# Solution key: reverse steps in the thiolate–Cu(I) cycle

## Question

A model chloride-covered Cu(100) surface carries a sparse set of thiolates. A free thiolate A captures Cu²⁺ and one electron and becomes a Cu(I) complex B. The complex takes up a second electron, releases its copper to the metal and becomes A again:

$$\mathrm{A+Cu^{2+}+e^-\longrightarrow B},\qquad \mathrm{B+e^-\longrightarrow A+Cu(metal)} .$$

With both steps irreversible, the magnitude of the steady current density is

$$|i|_0=\frac{2F\Gamma k_1k_2c}{k_1c+k_2}.$$

Examine the assumption of irreversibility: locate it in the derivation, find the first correction when it is dropped, and evaluate that correction.

**Conventions and premises.** $\Gamma$ is the total amount of thiolate per area, free and complexed. The concentration $c$ is that of Cu²⁺ at the surface. The overpotential is $\eta=E-E_{\rm eq}$, with $E_{\rm eq}$ the equilibrium potential of Cu²⁺/Cu at this $c$; deposition has $\eta<0$. The thiolates act independently and none is lost. The chloride layer is held fixed, and its influence is contained in the rate constants. The current is that of the cycle alone.

**Data.** The conditions are $T=$ 298 K, $c=$ 500 mol/m³ and $|\eta|=$ 0.10 V. The following parameters are assumed for the model; the rate constants are those at the stated overpotential.

| Assumed parameter | Value |
|---|---|
| reference site density $N_s$ | 1.5 × 10¹⁵ cm⁻² |
| thiolates per reference site $\theta$ | 0.01 |
| capture constant $k_1$ | 6 m³/(mol s) |
| release constant $k_2$ | 1500 s⁻¹ |
| ratio of complexed to free thiolate at $\eta=0$, $q$ | 0.2 |

## (a) Where does irreversibility enter? [4 marks]

Let $p_A$ and $p_B$ be the fractions of free and complexed thiolate, with $p_A+p_B=1$, and write $a=k_1c$ and $b=k_2$. Both $a$ and $b$ are rates per thiolate.

If each step runs forward alone, the fraction of complexes obeys

$$\frac{dp_B}{dt}=a\,p_A-b\,p_B .$$

**This is where the assumption enters.** The balance has one term for the formation of B and one for its removal. It has no term for a complex that returns its copper to the solution, and none for a free thiolate that takes copper from the metal.

In the steady state $a(1-p_B)=b\,p_B$, so $p_B=a/(a+b)$. The number of cycles per thiolate and time is

$$v_0=b\,p_B=\frac{ab}{a+b}.$$

Each cycle takes up two electrons, hence $|i|_0=2F\Gamma v_0$, which is the stated law.

*Check.* The waiting times for capture and release are exponentially distributed with means $1/a$ and $1/b$. The mean cycle time is $1/a+1/b=(a+b)/(ab)=1/v_0$.

*Marks:* balance 1, missing terms identified 2, current 1.

## (b) The current with both reverse steps [5 marks]

Let $k_{-1}$ be the rate at which B gives Cu²⁺ and an electron back. Let $k_{-2}$ be the rate at which A takes copper from the metal, leaving one electron there, and becomes B. Both are rates per thiolate in the relevant state. The balance becomes

$$\frac{dp_B}{dt}=(a+k_{-2})\,p_A-(b+k_{-1})\,p_B .$$

Its steady solution is

$$p_B=\frac{a+k_{-2}}{a+b+k_{-1}+k_{-2}},\qquad
p_A=\frac{b+k_{-1}}{a+b+k_{-1}+k_{-2}} .$$

The net rate of the second step is $v=b\,p_B-k_{-2}\,p_A$. Substitution gives the numerator

$$b(a+k_{-2})-k_{-2}(b+k_{-1})=ab-k_{-1}k_{-2}.$$

In the steady state the net rate of the first step, $a\,p_A-k_{-1}p_B$, has the same value. Each step carries one electron, so

$$\boxed{|i|=2F\Gamma\,\frac{k_1k_2c-k_{-1}k_{-2}}{k_1c+k_2+k_{-1}+k_{-2}}}$$

for net deposition. Setting $k_{-1}=k_{-2}=0$ recovers the law of part (a).

*Marks:* balance 2, steady fractions 1, net rate 2.

## (c) Reverse rates from detailed balance [5 marks]

The reverse rates are not independent of the forward ones. At $\eta=0$ each step balances separately. With $q=p_B/p_A$ at equilibrium,

$$\left(\frac{k_1c}{k_{-1}}\right)_{\eta=0}=q,\qquad
\left(\frac{k_2}{k_{-2}}\right)_{\eta=0}=\frac1q .$$

For the potential dependence, take the charge of the captured Cu(I) to sit at the potential of the solution, and let its remaining binding free energy be independent of $E$. Each step then carries one elementary charge through the full potential difference between metal and solution. A change of electrode potential by $\eta$ changes the reaction free energy of each forward step by $F\eta$ per mole. The ratio of forward to reverse rate is therefore multiplied by $e^{-F\eta/RT}$.

Define

$$\varepsilon=e^{F\eta/RT}=e^{-F|\eta|/RT}.$$

The reverse rates at the operating potential are

$$k_{-1}=\frac{a\,\varepsilon}{q},\qquad k_{-2}=b\,q\,\varepsilon .$$

Their product is $k_{-1}k_{-2}=ab\,\varepsilon^2$. The intermediate's equilibrium ratio $q$ cancels from it, as it must: the product refers to the overall two-electron reaction, in which B does not appear.

*Marks:* equilibrium ratios 2, factor for each step 2, reverse rates 1.

## (d) The first correction [5 marks]

Insert the reverse rates into the result of part (b) and divide by $|i|_0$:

$$\frac{|i|}{|i|_0}=\frac{1-\varepsilon^2}{1+\kappa\varepsilon},\qquad
\kappa=\frac{a/q+bq}{a+b}.$$

Expansion at fixed $a$, $b$ and $q$ gives

$$\boxed{|i|=|i|_0\left[1-\kappa\,\varepsilon+O(\varepsilon^2)\right]}$$

or, in terms of the reverse rates,

$$\frac{|i|-|i|_0}{|i|_0}\simeq-\frac{k_{-1}+k_{-2}}{k_1c+k_2}.$$

The correction is linear in $\varepsilon$, although the opposing term in the numerator is quadratic. The numerator changes through the product of two reverse rates, because one copper atom dissolves by the cycle when both steps run backward. The denominator changes through each reverse rate separately.

The two reverse rates enter the linear term with equal weight. A return of copper to the solution wastes a capture. A thiolate filled from the metal is unavailable for capture from the solution. For equal values of $k_{-1}$ and $k_{-2}$ the two losses are equal to first order.

The remainder follows by subtraction:

$$\frac{1-\varepsilon^2}{1+\kappa\varepsilon}-(1-\kappa\varepsilon)=\frac{(\kappa^2-1)\,\varepsilon^2}{1+\kappa\varepsilon}.$$

For $\kappa>1$ the linear formula overstates the loss; for $\kappa<1$ it understates it. For $\kappa=1$ the remainder vanishes.

*Marks:* ratio 2, linear term 2, remainder 1.

## (e) Size of the correction in the model [5 marks]

**Irreversible current.** The amount of thiolate per area is $\Gamma=\theta N_s/N_A=$ 2.49 × 10⁻⁷ mol/m². The capture rate per thiolate is $a=k_1c=$ 3000 s⁻¹. The law of part (a) gives

$|i|_0=$ 4.807 mA/cm².

**Reverse rates.** The factor $\varepsilon$ is 0.0204. Hence

- $k_{-1}=a\varepsilon/q=$ 305 s⁻¹,
- $k_{-2}=bq\varepsilon=$ 6.11 s⁻¹.

**Correction.** The coefficient is $\kappa=$ 3.40. The first correction lowers the current by $\kappa\varepsilon=$ 6.92 %, to 4.474 mA/cm².

The full expression of part (b) gives 4.493 mA/cm², a loss of 6.51 %. The linear estimate lies below the full current, in agreement with the sign of the remainder for $\kappa>1$.

**Source of the loss.** The linear loss divides in proportion to the reverse rates. The return of copper from the complex to the solution supplies 98.0 % of it. In this model the assumption that matters more is therefore the irreversibility of capture.

These values belong to the model with its assumed parameters.

*Marks:* irreversible current 1, reverse rates 2, correction and comparison 2.

## (f) How does the answer depend on the intermediate? [4 marks]

The ratio $q$ describes how strongly the equilibrium favours the complex. Keep $a$, $b$ and $\varepsilon$ fixed and vary $q$. Since

$$\frac{d}{dq}\left(\frac aq+bq\right)=b-\frac a{q^2},$$

$\kappa$ has its minimum at $q=\sqrt{a/b}$. The second derivative, $2a/q^3$, is positive for every $q>0$. Therefore

$$\kappa\ge\kappa_{\min}=\frac{2\sqrt{ab}}{a+b}.$$

No choice of binding strength removes the linear correction while both forward rates are finite and positive. A weakly bound complex, with small $q$, makes $k_{-1}$ large. A strongly bound one, with large $q$, makes $k_{-2}$ large.

The position of $\kappa$ relative to 1 follows from

$$\kappa-1=\frac{(q-1)(bq-a)}{q(a+b)}.$$

Thus $\kappa<1$ when $q$ lies between 1 and $a/b$, and $\kappa=1$ at either end of that interval.

The table uses the rates and overpotential of part (e). The values of $q$ are assumed, except for the one that minimises $\kappa$.

| $q$ | $\kappa$ | first-order loss / % | full loss / % |
|---|---|---|---|
| 0.2 | 3.40 | 6.92 | 6.51 |
| 1 | 1 | 2.04 | 2.04 |
| 1.41 | 0.943 | 1.92 | 1.92 |
| 5 | 1.80 | 3.66 | 3.58 |

*Marks:* minimum 2, interpretation 1, evaluation 1.

## (g) Which overpotential makes the loss small? [5 marks]

Assume that both forward rate constants have the same symmetry factor $\beta$, so that each is proportional to $e^{-\beta F\eta/RT}$. Then $a/b$ does not change with $\eta$ at fixed $c$. Since $\kappa$ depends on $a/b$ and $q$, it does not change either. The first-order relative loss falls by a factor $e$ when $|\eta|$ rises by $RT/F=$ 25.7 mV.

| $\lvert\eta\rvert$ / V | first-order loss / % | full loss / % |
|---|---|---|
| 0.05 | 48.5 | 34.0 |
| 0.10 | 6.92 | 6.51 |
| 0.15 | 0.988 | 0.979 |

For a permitted relative loss $\delta$, the first-order condition $\kappa\varepsilon=\delta$ gives

$$|\eta|_\delta\simeq\frac{RT}{F}\ln\frac{\kappa}{\delta}.$$

With $\delta=$ 1 % this is 149.7 mV.

The full condition is $(1-\varepsilon^2)=(1-\delta)(1+\kappa\varepsilon)$, or

$$\varepsilon^2+(1-\delta)\kappa\varepsilon-\delta=0 .$$

Its positive root is

$$\varepsilon_\delta=\frac{-(1-\delta)\kappa+\sqrt{(1-\delta)^2\kappa^2+4\delta}}2 ,$$

which gives $|\eta|_\delta=$ 149.4 mV. The ratio $(1-\varepsilon^2)/(1+\kappa\varepsilon)$ decreases with $\varepsilon$, so every larger $|\eta|$ also satisfies the requirement.

The overpotential $|\eta|$ is varied in the plot of the full and first-order relative losses, with $q=$ 0.2 and $a/b=$ 2 held fixed. Near equilibrium the linear formula lies far above the full loss, but the two curves merge as $|\eta|$ grows. They cross the permitted loss of 1 % at almost the same overpotential.

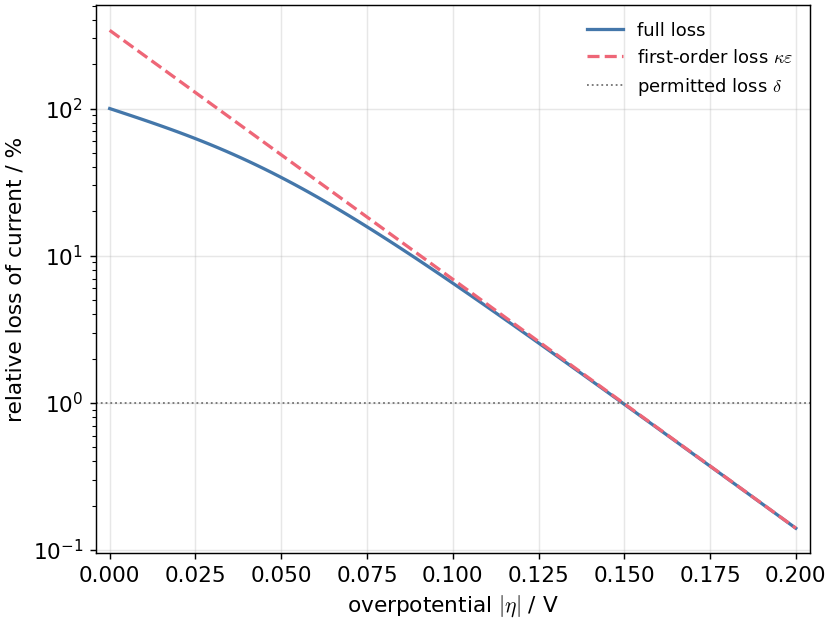

*Marks:* constancy of $\kappa$ 2, first-order threshold 1, full threshold 2.

## (h) Effect on the concentration dependence [5 marks]

Now hold the electrode potential $E$ fixed and vary $c$. The four constants $k_1,k_2,k_{-1},k_{-2}$ are taken to be independent of $c$. The overpotential changes, because $E_{\rm eq}$ depends on $c$.

As $c\to\infty$, the result of part (b) tends to $2F\Gamma k_2$, the same plateau as in the irreversible law. Half of this plateau is reached when

$$k_1k_2c-k_{-1}k_{-2}=\frac{k_2}{2}\left(k_1c+k_2+k_{-1}+k_{-2}\right),$$

so that

$$c_{1/2}=\frac{1}{k_1}\left(k_2+k_{-1}+k_{-2}+\frac{2k_{-1}k_{-2}}{k_2}\right).$$

The irreversible value is $k_2/k_1=$ 250 mol/m³. With the reverse rates of part (e), the half-saturation concentration is 302 mol/m³, higher by 20.9 %.

To first order the relative shift is $(k_{-1}+k_{-2})/k_2$. It exceeds the relative loss of current found in part (d) by the factor $(k_1c+k_2)/k_2$. Thus a reading of $k_2/k_1$ from the half-saturation point is affected more than the current itself.

*Check.* The current vanishes at $c_0=k_{-1}k_{-2}/(k_1k_2)=\varepsilon^2c$, where $c$ on the right is the concentration used in part (e). Hence

$$\frac{RT}{2F}\ln\frac{c}{c_0}=|\eta| ,$$

which is the Nernst shift for a two-electron reaction in an ideal solution. The irreversible law has its zero at $c=0$ instead.

*Marks:* plateau 1, half-saturation concentration 2, evaluation 1, zero of current 1.

## Final answer

Irreversibility enters when the reverse terms are omitted from the balance of the Cu(I) complex. Restoring them multiplies the current by $1-(k_{-1}+k_{-2})/(k_1c+k_2)$ to first order. For the assumed model surface at $|\eta|=$ 0.10 V, this first correction is a reduction of 6.92 %.